# Why is the elastic term $1/\phi-\phi$ when a crosslinked block film swells only in thickness?

**Question**

I am working on pattern transfer from a block copolymer. One block is left on a rigid wafer as a crosslinked film, and the film is then exposed to solvent. The case I have in mind is crosslinked poly(2-vinylpyridine) in ethanol. The wafer fixes the lateral dimensions, so I let the film swell in thickness alone, by a factor $\lambda$.

For a network of dry shear modulus $G$ I use the elastic free energy per unit dry volume

$$W(\lambda)=\frac G2\left(\lambda^2-1-2\ln\lambda\right).$$

My notes then say that the polymer volume fraction $\phi$ at solvent activity $a$ obeys

$$\ln a=\ln(1-\phi)+\phi+\chi\phi^2+\frac{Gv}{kT}\left(\frac1\phi-\phi\right),$$

where $v$ is the volume of a solvent molecule. For a gel that swells freely in all directions I get $\phi^{1/3}$ where this has $1/\phi$. Can someone derive the clamped result in two ways that do not lean on each other, and say what each way assumes?

---

**Answer**

The equation is right for your $W$. The $1/\phi$ arises because the whole volume change goes into one stretch, so $\lambda=1/\phi$. The first derivation below minimises a thermodynamic potential. The second balances forces on a piston, with the forces obtained from counting lattice placements and from the tension of network strands.

## Conventions

The film has fixed area $A$, dry thickness $h_0$ and dry volume $V_0=Ah_0$. It contains $N$ solvent molecules, each of volume $v$. Polymer and solvent are incompressible and their volumes add, so

$$\lambda=\frac{V_0+Nv}{V_0},\qquad \phi=\frac{V_0}{V_0+Nv}=\frac1\lambda .$$

The activity is defined through the solvent's chemical potential, $\mu=\mu^*+kT\ln a$. Here $\mu^*$ belongs to the pure liquid at the same temperature $T$ and the same ambient pressure $p_0$, so $a=1$ for the pure liquid. I take $0<a\le1$. The interaction parameter $\chi$ is counted per lattice site of volume $v$ and does not depend on $\phi$.

## Derivation 1: minimising a potential

**The potential.** Measure free energies from the dry network plus pure liquid solvent, both at $T$ and $p_0$. A solvent molecule occupies $v$ in the liquid and in the film, so the work against $p_0$ cancels when it moves from one to the other.

The Flory–Huggins free energy of mixing for solvent and one species of polymer molecule is

$$F_{\rm mix}=kT\left[N\ln(1-\phi)+n_p\ln\phi+\chi N\phi\right],$$

with $n_p$ the number of polymer molecules. A network is a single molecule, so $n_p=1$. Its term contributes

$$kT\,\frac{d\ln\phi}{dN}=-kT\,\frac{v}{V_0+Nv}$$

to the chemical potential. This tends to zero as the film volume grows at fixed $\phi$, so the term drops out for a macroscopic film.

Add the elastic energy $V_0W(\lambda)$, and subtract $NkT\ln a$ for the solvent drawn from the reservoir. The potential to be minimised over $N$ is

$$\Phi(N)=kT\left[N\ln(1-\phi)+\chi N\phi\right]+V_0W(\lambda)-NkT\ln a .$$

**The derivatives.** From the definition of $\phi$,

$$\frac{d\phi}{dN}=-\frac{v\phi^2}{V_0},\qquad \frac{Nv}{V_0}=\frac{1-\phi}{\phi}.$$

The first mixing term gives

$$\frac{d}{dN}\left[N\ln(1-\phi)\right]=\ln(1-\phi)+\frac{N}{1-\phi}\,\frac{v\phi^2}{V_0}=\ln(1-\phi)+\phi .$$

The contact term gives

$$\frac{d}{dN}\left[\chi N\phi\right]=\chi\left[\phi-\frac{Nv}{V_0}\phi^2\right]=\chi\left[\phi-\phi(1-\phi)\right]=\chi\phi^2 .$$

For the elastic term, one more molecule raises $\lambda$ by $v/V_0$, so

$$\frac{d}{dN}\left[V_0W\right]=v\,\frac{dW}{d\lambda}=Gv\left(\lambda-\frac1\lambda\right)=Gv\left(\frac1\phi-\phi\right).$$

**The stationary point.** Setting $d\Phi/dN=0$ and dividing by $kT$ yields

$$\boxed{\ln a=\ln(1-\phi)+\phi+\chi\phi^2+g\left(\frac1\phi-\phi\right),\qquad g=\frac{Gv}{kT}}$$

**It is a minimum when $\chi\le1/2$.** Call the right-hand side $R(\phi)$. Its slope is

$$R'(\phi)=-\frac{\phi}{1-\phi}+2\chi\phi-g\left(1+\frac1{\phi^2}\right).$$

For $\chi\le1/2$ we have $2\chi\phi\le\phi<\phi/(1-\phi)$, so $R'<0$ throughout $0<\phi<1$. Since $\phi$ falls as $N$ rises, $d^2\Phi/dN^2=kT\,R'(\phi)\,d\phi/dN$ is positive. Moreover, $R\to+\infty$ as $\phi\to0$ and $R\to-\infty$ as $\phi\to1$. Each activity therefore has one solution, and it is the minimum of $\Phi$.

## Derivation 2: forces on a porous piston

This route uses neither the Flory–Huggins free energy nor the formula for $W$. Put the film in pure liquid solvent under a piston that passes solvent but holds back polymer. The piston presses on the film with a load $P$ per unit area, in addition to the liquid pressure $p_0$.

Divide the film into $M$ lattice sites of volume $v$. The polymer occupies $m=V_0/v$ of them, so $\phi=m/M$. Raising the piston by $v/A$ adds one site, which solvent from the bath fills.

Write the number of states of the film as a product of two factors:

- the number of states of a network whose segments may overlap;
- the probability that such a network has no overlaps.

The solvent fills the vacant sites in one way, and the pure bath also has one arrangement. The second factor, together with the contacts between polymer and solvent, pushes the piston up with an osmotic pressure $\Pi$. The first pulls it down with a network stress $\sigma$.

**Step 1: the osmotic pressure.** Place the segments one after another. When $j$ segments are in place, take the probability that the next one finds its site vacant to be $1-j/M$. The probability of no overlap is then

$$q(M)=\prod_{j=0}^{m-1}\left(1-\frac jM\right)=\frac{M!}{M^m\,(M-m)!}.$$

One additional site changes its logarithm by

$$\ln\frac{q(M+1)}{q(M)}=\ln\frac{M+1}{M+1-m}-m\ln\left(1+\frac1M\right).$$

With $m=\phi M$ and $M\to\infty$, the first term tends to $-\ln(1-\phi)$ and the second to $-\phi$.

For the contacts, let each polymer segment meet solvent with probability $1-\phi$, at a contact free energy $\chi kT$ per segment fully surrounded by solvent. The total is

$$E(M)=\chi kT\,m\left(1-\frac mM\right),\qquad -\frac{dE}{dM}=-\chi kT\,\frac{m^2}{M^2}=-\chi kT\phi^2 .$$

The work $\Pi v$ done on the piston equals the fall in these two parts of the free energy, so

$$\Pi=-\frac{kT}{v}\left[\ln(1-\phi)+\phi+\chi\phi^2\right].$$

**Step 2: the network stress.** Let the dry film contain $n$ strands per unit volume. Each is Gaussian with mean square end-to-end distance $r_0^2$, and in the dry film the end-to-end vectors follow the same isotropic Gaussian distribution. A strand with dry component $z_0$ along the film normal has the component $z=\lambda z_0$ after swelling, while its lateral components stay fixed.

The number of states of such a strand is the Gaussian density at its end-to-end vector times the volume of the small cell in which that vector is specified. I take the cell to deform with the film. Both factors then depend on $\lambda$.

The Gaussian density gives a tension $3kTz/r_0^2$ along the normal. When $\lambda$ grows by $d\lambda$, the component $z$ grows by $z_0\,d\lambda$. With $\langle z_0^2\rangle=r_0^2/3$, the mean work per strand is

$$\frac{3kT\lambda\langle z_0^2\rangle}{r_0^2}\,d\lambda=kT\lambda\,d\lambda .$$

The cell volume is proportional to $\lambda$, so its contribution to the free energy changes by $-kT\,d\lambda/\lambda$. A unit area of film contains $nh_0$ strands, and its top surface moves by $h_0\,d\lambda$. Dividing work by displacement gives

$$\sigma=nkT\left(\lambda-\frac1\lambda\right).$$

To identify $nkT$, shear the dry film by a small angle $\gamma$ at constant volume, so that $x_0\to x_0+\gamma z_0$. The cell volume stays the same. Because $\langle x_0z_0\rangle=0$, the free energy per unit volume rises by

$$n\,\frac{3kT}{2r_0^2}\,\gamma^2\langle z_0^2\rangle=\frac{nkT}{2}\gamma^2 .$$

Hence $nkT=G$, the dry shear modulus, and

$$\sigma=G\left(\lambda-\frac1\lambda\right).$$

Integrating this stress from the dry state returns your free energy,

$$\int_1^\lambda G\left(s-\frac1s\right)ds=\frac G2\left(\lambda^2-1-2\ln\lambda\right),$$

so the strand model describes the network you specified.

**Step 3: the balance.** At rest, the upward push equals the two downward forces:

$$\Pi(\phi)=\sigma(\lambda)+P .$$

**Step 4: from load to activity.** Solvent passes freely through the piston, so in the loaded film its chemical potential is $\mu^*$. Now seal the piston and remove the load $P$. No solvent can leave, the area is fixed and the material is incompressible, so $\lambda$ and $\phi$ stay as they were.

The solvent's chemical potential does change. Adding a molecule thickens the film by $v/A$ and does work against the force on its top surface. That work is $(p_0+P)v$ under load and $p_0v$ afterwards, while the internal free energy of adding the molecule depends on $\phi$ and is unchanged. The chemical potential therefore falls by $Pv$:

$$\mu^*-Pv=\mu^*+kT\ln a\quad\Longrightarrow\quad \ln a=-\frac{Pv}{kT}.$$

The unloaded film is in equilibrium with a reservoir of this activity. Inserting $P=\Pi-\sigma$ gives

$$\ln a=\frac{v}{kT}(\sigma-\Pi)=\ln(1-\phi)+\phi+\chi\phi^2+\frac{Gv}{kT}\left(\frac1\phi-\phi\right),$$

which is the boxed equation again.

## Clamped and free networks

If the same network swells equally in all directions, each stretch is $J^{1/3}$, where $J=1/\phi$ is the volume ratio. The corresponding elastic free energy per dry volume is

$$W_{\rm free}=\frac G2\left(3J^{2/3}-3-2\ln J\right),\qquad \frac{dW_{\rm free}}{dJ}=G\left(J^{-1/3}-\frac1J\right)=G\left(\phi^{1/3}-\phi\right).$$

This is the source of your $\phi^{1/3}$. The logarithm depends on volume alone and gives $-\phi$ in both cases. The quadratic part gives $1/\phi$ for one stretch and $\phi^{1/3}$ for three equal ones.

For $\phi<1$ we have $1/\phi>\phi^{1/3}$. At the free network's equilibrium composition, the clamped $R(\phi)$ therefore exceeds $\ln a$. For $\chi\le1/2$ it decreases with $\phi$, so the clamped solution lies at larger $\phi$: at equal activity, the clamped film takes up less solvent.

## How thickness depends on modulus in liquid solvent

Set $a=1$ and $\chi<1/2$. The equilibrium condition can be written

$$\frac{g}{\phi^3}=\frac{-\ln(1-\phi)-\phi-\chi\phi^2}{\phi^2(1-\phi^2)} .$$

At any fixed $\phi$ between 0 and 1 the mixing part of $R$ is negative, so for small enough $g$ the root lies below that $\phi$. Hence $\phi\to0$ as $g\to0$. The right-hand side then tends to $1/2-\chi$, which gives

$$\lambda\simeq\left[\frac{(1/2-\chi)\,kT}{Gv}\right]^{1/3}\qquad(g\to0).$$

In this limit, an eightfold increase in $G$ halves the swollen thickness.

## A worked model film

The following numbers describe a model network and a model solvent, not poly(2-vinylpyridine) and ethanol. I assume $G=$ 1 MPa, $v=$ 0.1 nm³ and $\chi=$ 0.4. The temperature is 300 K and the dry thickness 30 nm. Then $g=$ 0.0241, and solving the boxed equation gives:

| Activity $a$ | $\phi$ | $\lambda$ | Thickness (nm) |
|---|---|---|---|
| 1 | 0.407 | 2.45 | 73.6 |
| 0.9 | 0.559 | 1.79 | 53.6 |

Minimising $\Phi$ numerically gives the same two stretches. By Step 4, the second row is also the state of the film in pure liquid under a porous piston with a load of 4.36 MPa.

At $a=1$ the same network, swelling freely, reaches a volume ratio of 4.51, compared with 2.45 for the clamped film.

The gap between the free and the clamped network narrows as the modulus rises, with the clamped film swelling less throughout the plotted range. The curves show the volume ratio $1/\phi$ against $G$ at $a=1$, with $\chi=$ 0.4, $v=$ 0.1 nm³ and $T=$ 300 K held fixed; for the clamped film this ratio is $\lambda$. The limiting law for $g\to0$ lies below the full clamped result and comes closer to it as the network gets softer.

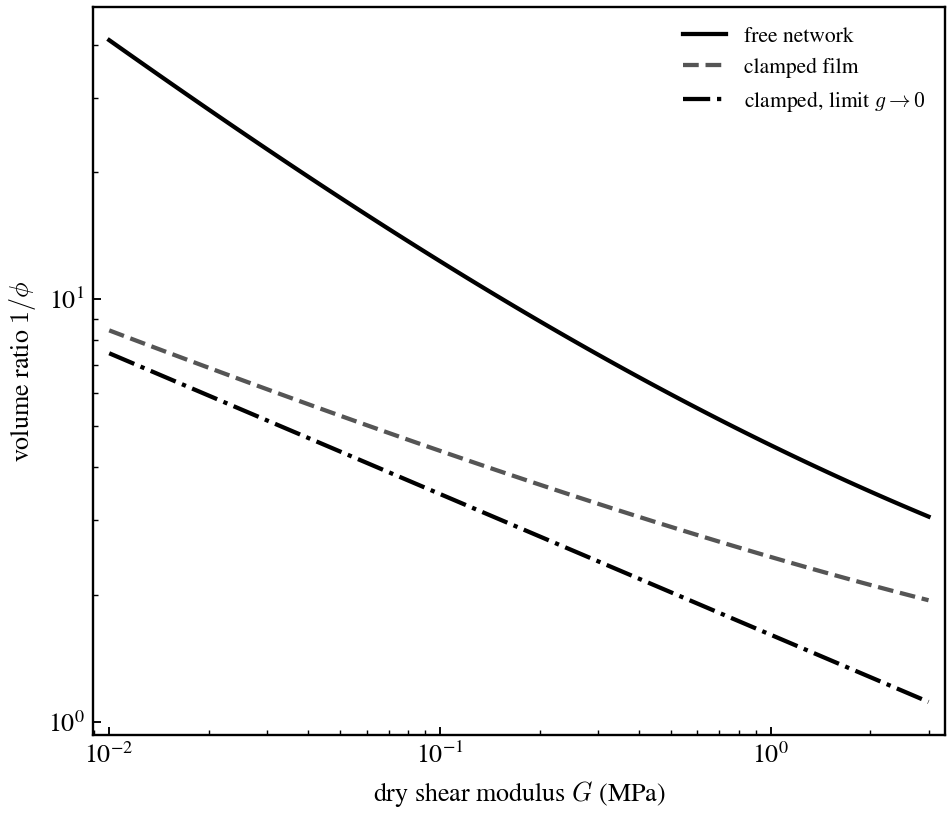

## What each route assumes

**Both routes** assume:

- a uniform crosslinked layer of fixed area, with the same $\phi$ throughout its thickness;
- incompressible constituents with additive volumes;
- a constant $\chi$ and mean-field contacts;
- no surface energy, and a film large enough for the macroscopic limit.

**Derivation 1** also assumes:

- the Flory–Huggins free energy, with the network as one molecule;
- your $W(\lambda)$ as a given function, added to the mixing energy;
- thermodynamic equilibrium with a reservoir at fixed $T$ and $a$.

It needs no picture of the strands. For another elastic function, replace $G(1/\phi-\phi)$ by $dW/d\lambda$ at $\lambda=1/\phi$.

**Derivation 2** also assumes:

- that the states factor into those of an overlapping network and a probability of no overlap;
- that a segment finds its site vacant with probability $1-j/M$;
- Gaussian strands with an isotropic dry distribution, whose end-to-end vectors and cells deform with the film;
- mechanical equilibrium under an ideal porous piston.

It does not take $W$ as given. The $1/\phi$ comes from the strand tension, and the $-\phi$ multiplying $G$ comes from the deforming cells.